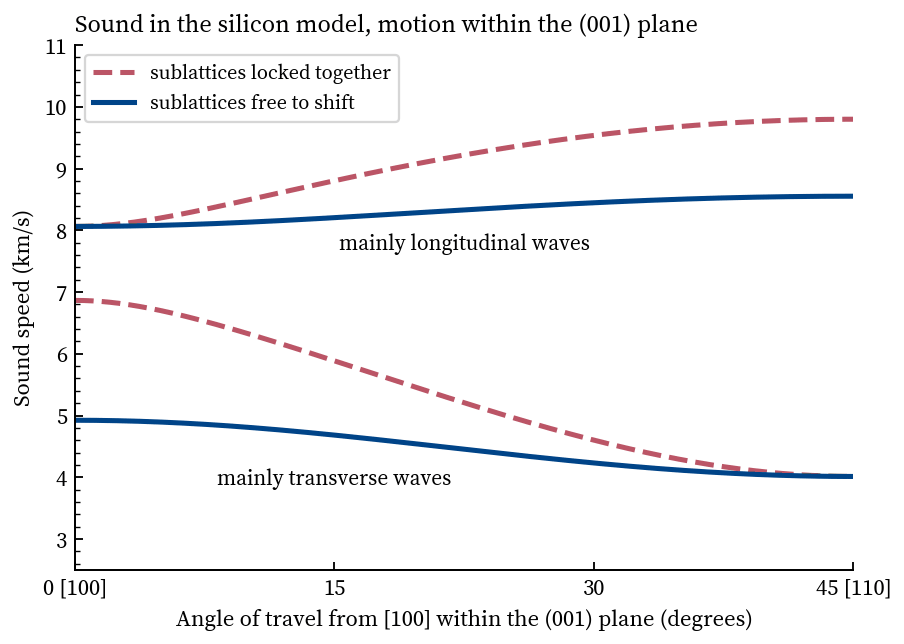

A crystal of silicon consists of two identical sublattices, one set inside the other. When a sound wave strains the crystal, one sublattice can also shift slightly relative to the other. The solid blue curves include this shift. The dashed red curves come from an artificial calculation in which it is forbidden. Both describe long waves in a classical model with an empirical force law, so the speeds are the model's and not measured values for silicon.

Suppose you have written a program for this model, and your first rough run gives a transverse wave along [100] at about 6.9 km/s. The lower blue curve starts at 4.9 km/s, so something is wrong. Two explanations are on the table:

- **Locking.** The program makes both sublattices follow one smooth displacement. Its result should then lie at the left end of the lower dashed curve, near 6.85 km/s.
- **Double counting.** The program counts every interaction twice, which doubles all the forces. Speed varies as the square root of stiffness, so the result should be $4.9\sqrt{2}\approx 6.9$ km/s.

The two predictions differ by only about 0.1 km/s. Refining the run might separate them, but a better-chosen wave will do so with far less effort.

**Choosing the wave**

Double counting multiplies every speed in the figure by $\sqrt2$. Locking is selective: each pair of curves closes at one end. A wave at a closed end makes a good test, because there one explanation predicts no error at all and the other predicts an error of 41 percent.

To see why the pairs close, look at the strain that each wave produces. For travel along $\mathbf n$ with atomic motion along $\mathbf p$, the strain components are proportional to $n_ip_j+n_jp_i$. Within the (001) plane, the component that matters is

$$e_{xy}\propto n_xp_y+n_yp_x .$$

Only this component can drive the sublattices apart here. A pure stretch along the cubic axes is unchanged by half-turns about $x$, $y$ and $z$ through an atom. No shift vector survives all three half-turns, so none can appear. A strain $e_{xy}$ keeps only the half-turn about $z$, and this permits a shift along $z$.

Now take the two waves along [110], with $\mathbf n\propto(1,1,0)$:

- Longitudinal, $\mathbf p\propto(1,1,0)$: $\;n_xp_y+n_yp_x\propto 1+1=2$.
- Transverse, $\mathbf p\propto(1,-1,0)$: $\;n_xp_y+n_yp_x\propto -1+1=0$.

So along [110] it is the longitudinal wave that needs the internal shift, while the transverse wave does without it. Along [100] the roles are exchanged. The words "longitudinal" and "transverse" do not settle whether the sublattices move apart; the strain referred to the cubic axes does.

**The first test**

Run the transverse wave along [110], with its motion in the plane. Read the speed at which the two lower curves meet. If your program returns that value, double counting is excluded. If it returns $\sqrt2$ times that value, locking cannot be the cause.

The longitudinal wave along [100] provides a second check. Multiply the speed at the meeting point of the upper curves by $\sqrt2$, and you will find that a double-counting program would put its result beyond the top of the frame.

**The second test**

Suppose the first test excludes double counting. Locking is still not proved. The curves depend only on the density and three elastic constants, $C_{11}$, $C_{12}$ and $C_{44}$, the last of which measures the resistance to the shear $e_{xy}$. A program with freely moving sublattices but a wrong force law could have the correct $C_{11}$ and $C_{12}$ and too large a $C_{44}$. It would then reproduce the dashed curves at every angle, so no further sound speed from this figure could expose the difference.

The size of the error in $C_{44}$ can be read from the left edge. For the transverse wave along [100], $\rho v^2=C_{44}$, where $\rho=2.33$ g/cm³ is the density and $v$ the speed. The gap between the lower curves therefore corresponds to

$$\Delta C_{44}=\rho\,(6.85^2-4.9^2)\ \text{km}^2/\text{s}^2\approx 53\ \text{GPa}.$$

Repeat the sum with the upper curves at the right edge. Their gap in speed is visibly narrower, yet the difference in $v^2$ is the same within reading error: one modulus accounts for both gaps.

To find out why that modulus is too large, leave waves aside and apply a small static shear $e_{xy}$ to the cell. Carry all atoms along with the strain, then let the sublattices move until the force between them vanishes. Calculate the modulus from the energy before and after this step. If locking was the fault, the modulus will fall by about 53 GPa, to the value behind the blue curves. If it settles at the high value instead, the sublattices were free all along, and the force law is the place to search.